# Parabolic cohesive energy across the transition metals

## Statement

**Rectangular band.** Let a d band contain ten states per atom, spin included, spread uniformly over a width $W$ centred on the atomic d level. With $N$ electrons per atom, $0\le N\le 10$, the band cohesive energy per atom is

$$E_{\rm band}(N)=\frac{W}{20}\,N(10-N)=\frac{5W}{4}-\frac{W}{20}\,(N-5)^2 . \tag{1}$$

At fixed $W$ it vanishes for the empty and the full band, is unchanged under $N\to 10-N$, and has its maximum $5W/4$ at half filling, $N=5$.

**Smallest model.** Take two atoms with five d orbitals each, and couple orbital $m$ of one atom to orbital $m$ of the other with the hopping energy

$$t_m=(2m-1)\,\frac{W}{20},\qquad m=1,\dots,5 . \tag{2}$$

The cohesive energy per atom of this dimer equals (1) at every integer $N$ from 0 to 10. A single site cannot reproduce these values, and among two-site models the hopping energies (2) are the unique solution, up to the choice of orbitals on each atom. Between integers the dimer lies below the parabola by at most $W/80$.

**Nine electrons.** For $N=9$, the count assumed for nickel, the band and the dimer both give $9W/20$ per atom. This is $9/25$ of the maximum at the same width.

## Premises and conventions

The results hold under four premises.

1. The electrons are independent and at zero temperature, so they fill the one-electron levels from the bottom up.
2. Each atom carries five d orbitals, and all orbitals are orthonormal. They have the same energy $\varepsilon_d$ in the free atom and in the bonded system. Bonding adds hopping matrix elements between different atoms and leaves the diagonal elements unchanged.
3. Magnetism is neglected: each level has the same energy for both spins and holds two electrons.
4. The atoms are at fixed positions, so $W>0$ is a parameter. The energy counted is the sum of the occupied d levels, with no repulsive term and no contribution from s or p electrons.

The band cohesive energy $E$ is the energy of the separated atoms minus that of the bonded system, divided by the number of atoms $n_{\rm at}$. A positive value means binding. The zero of energy is put at $\varepsilon_d=0$, so the separated atoms have zero energy and

$$E=-\frac{1}{n_{\rm at}}\sum_i n_i\,\varepsilon_i ,\qquad N=\frac{1}{n_{\rm at}}\sum_i n_i , \tag{3}$$

where $n_i$, between 0 and 2, is the occupation of the level $\varepsilon_i$. A fractional occupation stands for an average over many copies of the system.

By premise 2 the Hamiltonian has zero trace, so $\sum_i\varepsilon_i=0$. Adding twice this sum, divided by $n_{\rm at}$, to the energy in (3) gives the hole form

$$E=\frac{1}{n_{\rm at}}\sum_i (2-n_i)\,\varepsilon_i . \tag{4}$$

The cohesive energy is therefore also the summed energy of the empty states per atom, and it vanishes for a full d shell whatever the hopping.

## Proof for the rectangular band

For a continuous spectrum let $D(\varepsilon)$ be the density of states per atom, both spins included, and $\varepsilon_F$ the Fermi energy. The sums (3) become

$$N=\int_{-\infty}^{\varepsilon_F}D(\varepsilon)\,d\varepsilon ,\qquad E=-\int_{-\infty}^{\varepsilon_F}\varepsilon\,D(\varepsilon)\,d\varepsilon . \tag{5}$$

The rectangular band has $D=10/W$ for $|\varepsilon|<W/2$ and $D=0$ outside. The first integral gives $N=(10/W)(\varepsilon_F+W/2)$, or

$$\varepsilon_F=\frac{W}{10}\,(N-5). \tag{6}$$

The second gives

$$E_{\rm band}=-\frac{10}{W}\int_{-W/2}^{\varepsilon_F}\varepsilon\,d\varepsilon=\frac{5}{W}\left(\frac{W^2}{4}-\varepsilon_F^2\right).$$

Inserting (6) yields $5W/4-W(N-5)^2/20$, and since $25-(N-5)^2=N(10-N)$, both forms of (1) follow. The square $(N-5)^2$ is symmetric about $N=5$ and vanishes there, which proves the symmetry and the maximum.

The converse follows from (5) for any density of states that is continuous and positive within a single band. A shift of the Fermi energy changes the count by $dN=D(\varepsilon_F)\,d\varepsilon_F$ and the cohesive energy by $dE=-\varepsilon_F D(\varepsilon_F)\,d\varepsilon_F$. Hence

$$\frac{dE}{dN}=-\varepsilon_F ,\qquad \frac{d^2E}{dN^2}=-\frac{1}{D(\varepsilon_F)} . \tag{7}$$

For every such band of fixed shape, $E(N)$ is concave and peaks where the Fermi energy crosses the atomic level. The parabola (1) has the constant second derivative $-W/10$, which by (7) requires $D=10/W$ throughout the band. Among these bands the rectangle is thus the one shape that gives (1) at all real $N$.

## The two-site model

### Hamiltonian and levels

Call the atoms A and B and their orbitals $|A m\rangle$ and $|B m\rangle$. With the five orbitals of A listed first, the Hamiltonian for either spin is the $10\times10$ matrix

$$H=\begin{pmatrix}0&-T\\-T&0\end{pmatrix},\qquad T=\frac{W}{20}\,{\rm diag}(1,3,5,7,9). \tag{8}$$

It separates into five independent channels, one for each $m$, in which $H|Am\rangle=-t_m|Bm\rangle$ and $H|Bm\rangle=-t_m|Am\rangle$. The sum and the difference of the two orbitals are eigenstates:

$$\frac{|Am\rangle+|Bm\rangle}{\sqrt2}:\ \ \varepsilon=-t_m ,\qquad \frac{|Am\rangle-|Bm\rangle}{\sqrt2}:\ \ \varepsilon=+t_m .$$

The first is the bonding level of the channel and the second its antibonding level. The characteristic polynomial is $\prod_{m=1}^{5}(\varepsilon^2-t_m^2)$, and its ten roots in ascending order are

$$\varepsilon_k=(2k-11)\,\frac{W}{20},\qquad k=1,\dots,10 . \tag{9}$$

They are equally spaced by $W/10$. Each holds two electrons shared between two atoms, which is one electron per atom.

### Cohesive energy

For integer $N$ the $2N$ electrons of the dimer fill the lowest $N$ levels. The factor 2 for spin cancels the factor $1/2$ for the two atoms in (3), and with $\sum_{k=1}^N(2k-1)=N^2$,

$$E_{\rm dimer}(N)=-\sum_{k=1}^{N}\varepsilon_k=-\frac{W}{20}\,\bigl(N^2-10N\bigr)=\frac{W}{20}\,N(10-N). \tag{10}$$

This is (1) at each of the eleven integer fillings.

### The same result channel by channel

If channel $m$ has $n_m^{\rm b}$ electrons in its bonding level and $n_m^{\rm a}$ in its antibonding level, (3) reads

$$E_{\rm dimer}=\frac12\sum_{m=1}^{5}t_m\,\bigl(n_m^{\rm b}-n_m^{\rm a}\bigr). \tag{11}$$

A channel with two electrons, both bonding, contributes $t_m$ per atom. An empty channel contributes nothing, and neither does a channel with four electrons.

The bonding levels fill in the order $m=5,4,3,2,1$, and the antibonding levels then fill in the order $m=1,2,3,4,5$. For $N<5$ the $5-N$ weakest channels are empty, and for $N>5$ the $N-5$ weakest channels are full. In both cases the $j=|N-5|$ weakest channels drop out, while each of the others has two electrons. Therefore

$$E_{\rm dimer}=\sum_{m=1}^{5}t_m-\sum_{m=1}^{j}t_m=\frac{W}{20}\,\bigl(25-j^2\bigr). \tag{12}$$

This is the second form of (1). The peak value $5W/4$ is the sum of all five hopping energies. The quadratic fall on either side arises because the first $j$ odd numbers add up to $j^2$.

## Proof that the model is the smallest

**One site fails.** Under premise 2 a single atom has no hopping, and its cohesive energy is zero. Splitting its five levels in any way does not produce the parabola either. The first two electrons enter the same lowest level, so $E(2)=2E(1)$. Equation (1) instead requires $E(2)=16W/20$ and $2E(1)=18W/20$. At least two sites are needed.

**Two sites have no freedom in their levels.** Any two-site model under the premises has ten levels $\varepsilon_1\le\dots\le\varepsilon_{10}$, each holding one electron per atom. Raising the count from $k-1$ to $k$ fills level $k$. If the model agrees with (1) at all integers, then

$$-\varepsilon_k=E_{\rm band}(k)-E_{\rm band}(k-1)=(11-2k)\,\frac{W}{20}, \tag{13}$$

which is the spectrum (9).

**The levels fix the hopping.** The general two-site Hamiltonian has the off-diagonal blocks $-T$ and $-T^\dagger$, with an arbitrary $5\times5$ matrix $T$. By the singular value decomposition, $T=U\Sigma V^\dagger$, where $U$ and $V$ are unitary and $\Sigma$ is diagonal and non-negative. Taking the columns of $U$ as the orbitals of A and those of $V$ as the orbitals of B brings the Hamiltonian to five independent channels with levels $\pm\Sigma_{mm}$. Comparison with (9) shows that the singular values are the numbers (2). The model (8) is thus unique up to the choice of orbitals on each atom.

## Comparison with the general statement

### Levels as slices of the band

Cut the rectangular band into $M$ slices of equal width $W/M$, and move all the states of each slice to its centre. The result is a ladder of $M$ levels,

$$\varepsilon_k^{(M)}=\frac{W}{2M}\,(2k-1-M),\qquad k=1,\dots,M, \tag{14}$$

each holding $10/M$ electrons per atom. For $M=10$ this is the dimer spectrum (9).

The centre of a slice is the mean energy of its states, so a full slice has the same energy as the full level that replaces it. With $k$ levels full, (3) gives

$$E_M=-\frac{10}{M}\sum_{l=1}^{k}\varepsilon_l^{(M)}=\frac{5W}{M^2}\,k(M-k),$$

which equals (1) at $N=10k/M$. Ladder and band agree whenever the Fermi energy of the band lies on a boundary between slices.

### Partly filled levels

Write $N=10(k+f)/M$, where $k$ levels are full and the next is filled to the fraction $f$, with $0\le f\le1$. All electrons added to that level have the same energy, so $E_M$ is linear in $f$ and follows the chord between two neighbouring points of the parabola:

$$E_M=\frac{5W}{M^2}\,\bigl[k(M-k)+f\,(M-2k-1)\bigr].$$

At the same filling (1) gives $E_{\rm band}=(5W/M^2)(k+f)(M-k-f)$. The difference is

$$E_{\rm band}-E_M=\frac{5W}{M^2}\,f(1-f). \tag{15}$$

It is non-negative and has its largest value, $5W/(4M^2)$, at $f=1/2$. The ladder therefore converges to the rectangular band at all fillings as $M\to\infty$. For the dimer the difference is $Wf(1-f)/20$, at most $W/80$, as stated.

Equation (15) also shows which ladders give the band value at a chosen filling: $NM/10$ has to be an integer. At half filling two levels suffice, at $\pm W/4$. At $N=9$ the number $9M/10$ is an integer when $M$ is a multiple of ten, so the dimer is the shortest of the ladders (14) that gives the band value for nine electrons.

### Width and second moment

The outermost dimer levels lie at $\pm9W/20$ and span $9W/10$. The width that enters (1) is ten times the level spacing, and it exceeds that span by half a slice at each end.

The second moment $\mu_2$, the mean square energy of all states, is $W^2/12$ for the rectangle. For the ladder it is

$$\mu_2^{(M)}=\frac1M\sum_{k=1}^{M}\bigl(\varepsilon_k^{(M)}\bigr)^2=\frac{W^2}{12}\left(1-\frac{1}{M^2}\right). \tag{16}$$

The missing part, $W^2/(12M^2)$, is the variance within one slice, which is removed when its states are moved to the centre. The dimer has $\mu_2=33W^2/400$. It shares the cohesive energies of the rectangle at all integer fillings while having a smaller second moment.

### A dimer with axial symmetry

Suppose in addition that the Hamiltonian is invariant under rotations about the bond axis and under reflections in planes that contain it. The five channels then form one $\sigma$ channel, two equal $\pi$ channels and two equal $\delta$ channels, with angular momentum 0, $\pm\hbar$ and $\pm2\hbar$ about the axis. The $\pi$ and $\delta$ levels are doubly degenerate, whereas (13) demands ten distinct levels. An axial dimer therefore cannot match the parabola at every integer.

It can match it at every odd integer. Let the magnitudes of the hopping energies be ordered as $t_\sigma\ge t_\pi\ge t_\delta$. Equation (11) gives

$$E(1)=t_\sigma ,\qquad E(3)=t_\sigma+2t_\pi ,\qquad E(5)=t_\sigma+2t_\pi+2t_\delta .$$

Setting these equal to the band values $9W/20$, $21W/20$ and $25W/20$ yields

$$t_\sigma=\frac{9W}{20},\qquad t_\pi=\frac{6W}{20},\qquad t_\delta=\frac{2W}{20}. \tag{17}$$

The spectrum is symmetric about zero, so (4) gives $E(10-N)=E(N)$, and the agreement extends to $N=7$ and $N=9$. At the even fillings, $E(2)=E(8)=15W/20$ and $E(4)=E(6)=23W/20$, each lower than the parabola by $W/20$.

## Numbers for nine d electrons

Assign to an element of group $g$ of the periodic table $g$ valence electrons per atom. Assume that 1 of them occupies an s state and is left out of the energy, so that $N=g-1$. Nickel, in group 10, then has $N=9$. Assume a band width of 5 eV. All energies below belong to the model with these assumed parameters and with magnetism neglected.

**Band.** The density of states is 2.0 states per eV and atom. By (6) the Fermi energy lies 2.00 eV above the atomic level, and the band top lies at 2.50 eV. Equation (1) gives a cohesive energy of 2.25 eV per atom. The empty states, one per atom, fill the interval from the Fermi energy to the band top. Their mean energy is 2.25 eV, the same value, as (4) requires.

**Dimer.** The eighteen electrons fill nine of the ten levels, and (11) divides the cohesive energy among the channels as follows.

| Channel $m$ | $t_m$ (eV) | $n_m^{\rm b}$ | $n_m^{\rm a}$ | Contribution per atom (eV) |
|---|---|---|---|---|
| 1 | 0.25 | 2 | 2 | 0 |
| 2 | 0.75 | 2 | 2 | 0 |
| 3 | 1.25 | 2 | 2 | 0 |
| 4 | 1.75 | 2 | 2 | 0 |
| 5 | 2.25 | 2 | 0 | 2.25 |

Four channels are full and cancel. The whole cohesive energy comes from the strongest channel, whose antibonding level holds the two holes. That level lies at the centre of the empty slice of the rectangular band.

**Shorter ladders.** At $N=9$ the ladder with $M=2$ has $f=4/5$, and (15) gives $W/4$, or 1.25 eV. The ladder with $M=5$ has $f=1/2$ and gives $2W/5$, or 2.00 eV. Both fall short of the band value.

**Counts near nine.** By (7) the band cohesive energy at $N=9$ falls with increasing count at the rate of 2.00 eV per electron. With seventeen electrons in the dimer, $N$ is 8.5; the band gives 3.1875 eV and the dimer 3.1250 eV. With nineteen, $N$ is 9.5; the band gives 1.1875 eV and the dimer 1.1250 eV. Each difference is 0.0625 eV, the bound $W/80$.

## Across the series

### Common width

The table compares (1) with the sums of the occupied eigenvalues of the dimer (8) and of the axial dimer (17), all at the assumed width of 5 eV. Energies are in eV per atom, and all three vanish at $N=0$ and $N=10$.

| $N$ | Rectangular band | Dimer | Axial dimer |
|---|---|---|---|
| 1 | 2.25 | 2.25 | 2.25 |
| 2 | 4.00 | 4.00 | 3.75 |
| 3 | 5.25 | 5.25 | 5.25 |
| 4 | 6.00 | 6.00 | 5.75 |
| 5 | 6.25 | 6.25 | 6.25 |
| 6 | 6.00 | 6.00 | 5.75 |
| 7 | 5.25 | 5.25 | 5.25 |
| 8 | 4.00 | 4.00 | 3.75 |
| 9 | 2.25 | 2.25 | 2.25 |

The assumed rule $N=g-1$ gives molybdenum and tungsten (group 6) the count $N=5$, which puts them at the peak of the model, 6.25 eV. Ruthenium (group 8), cobalt (group 9) and nickel have $N=7$, 8 and 9, and reach $21/25$, $16/25$ and $9/25$ of the peak. Since (1) is proportional to $W$, a band with nine electrons needs $25/9$ times the width of a half-filled band to bind as strongly.

The plot below shows the cohesive energy against $N$ at the common width of 5 eV, with the count assumed for nickel marked. The dimer (8) lies on the parabola of the rectangular band at every integer filling, while the axial dimer (17) touches it at the odd integers and follows the chords between them. The ladder (14) with $M=2$ meets the parabola only for the empty, half-filled and full band.

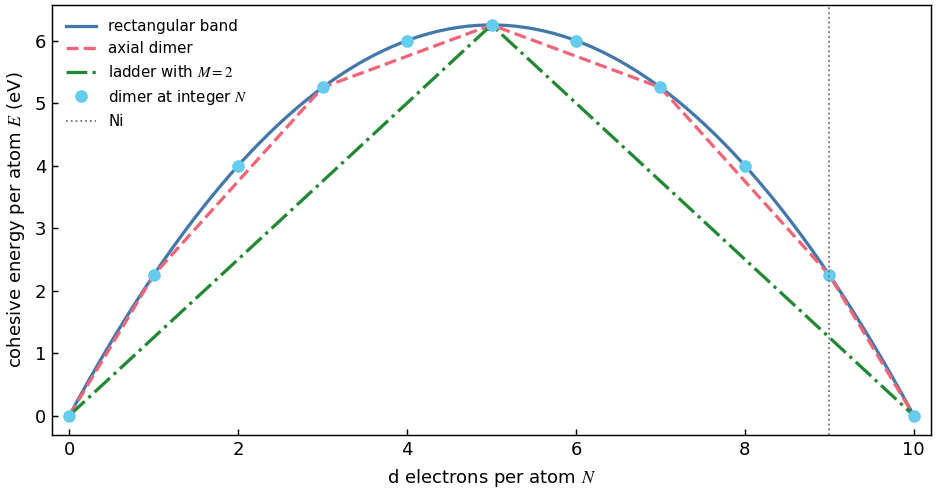

### Width varying with the count

Let the width change linearly along the series, $W=W_0(1+sx)$ with $x=N-5$, where $W_0>0$ and $|s|<1/5$ keep it positive. Equation (1), applied at each count, becomes

$$E=\frac{W_0}{20}\,(1+sx)(25-x^2).$$

Its derivative vanishes where $3sx^2+2x-25s=0$. The root between $-5$ and $5$ is the maximum, at

$$N_{\rm peak}=5+\frac{25s}{1+\sqrt{1+75s^2}} . \tag{18}$$

The shift has the sign of $s$, and its magnitude grows with $|s|$ towards $5/3$. For any such linear width the peak lies less than $5/3$ of an electron from half filling.

Among integer counts, $N=5$ remains the highest if $|s|<|x|/(25-x^2)$ for $|x|=1,\dots,4$. The tightest of these conditions, at $|x|=1$, is $|s|<1/24$. An assumed slope $s$ of −0.03 satisfies it and puts the continuous maximum at a count of 4.63, so the count assigned to molybdenum and tungsten still has the largest band cohesive energy of all integer fillings.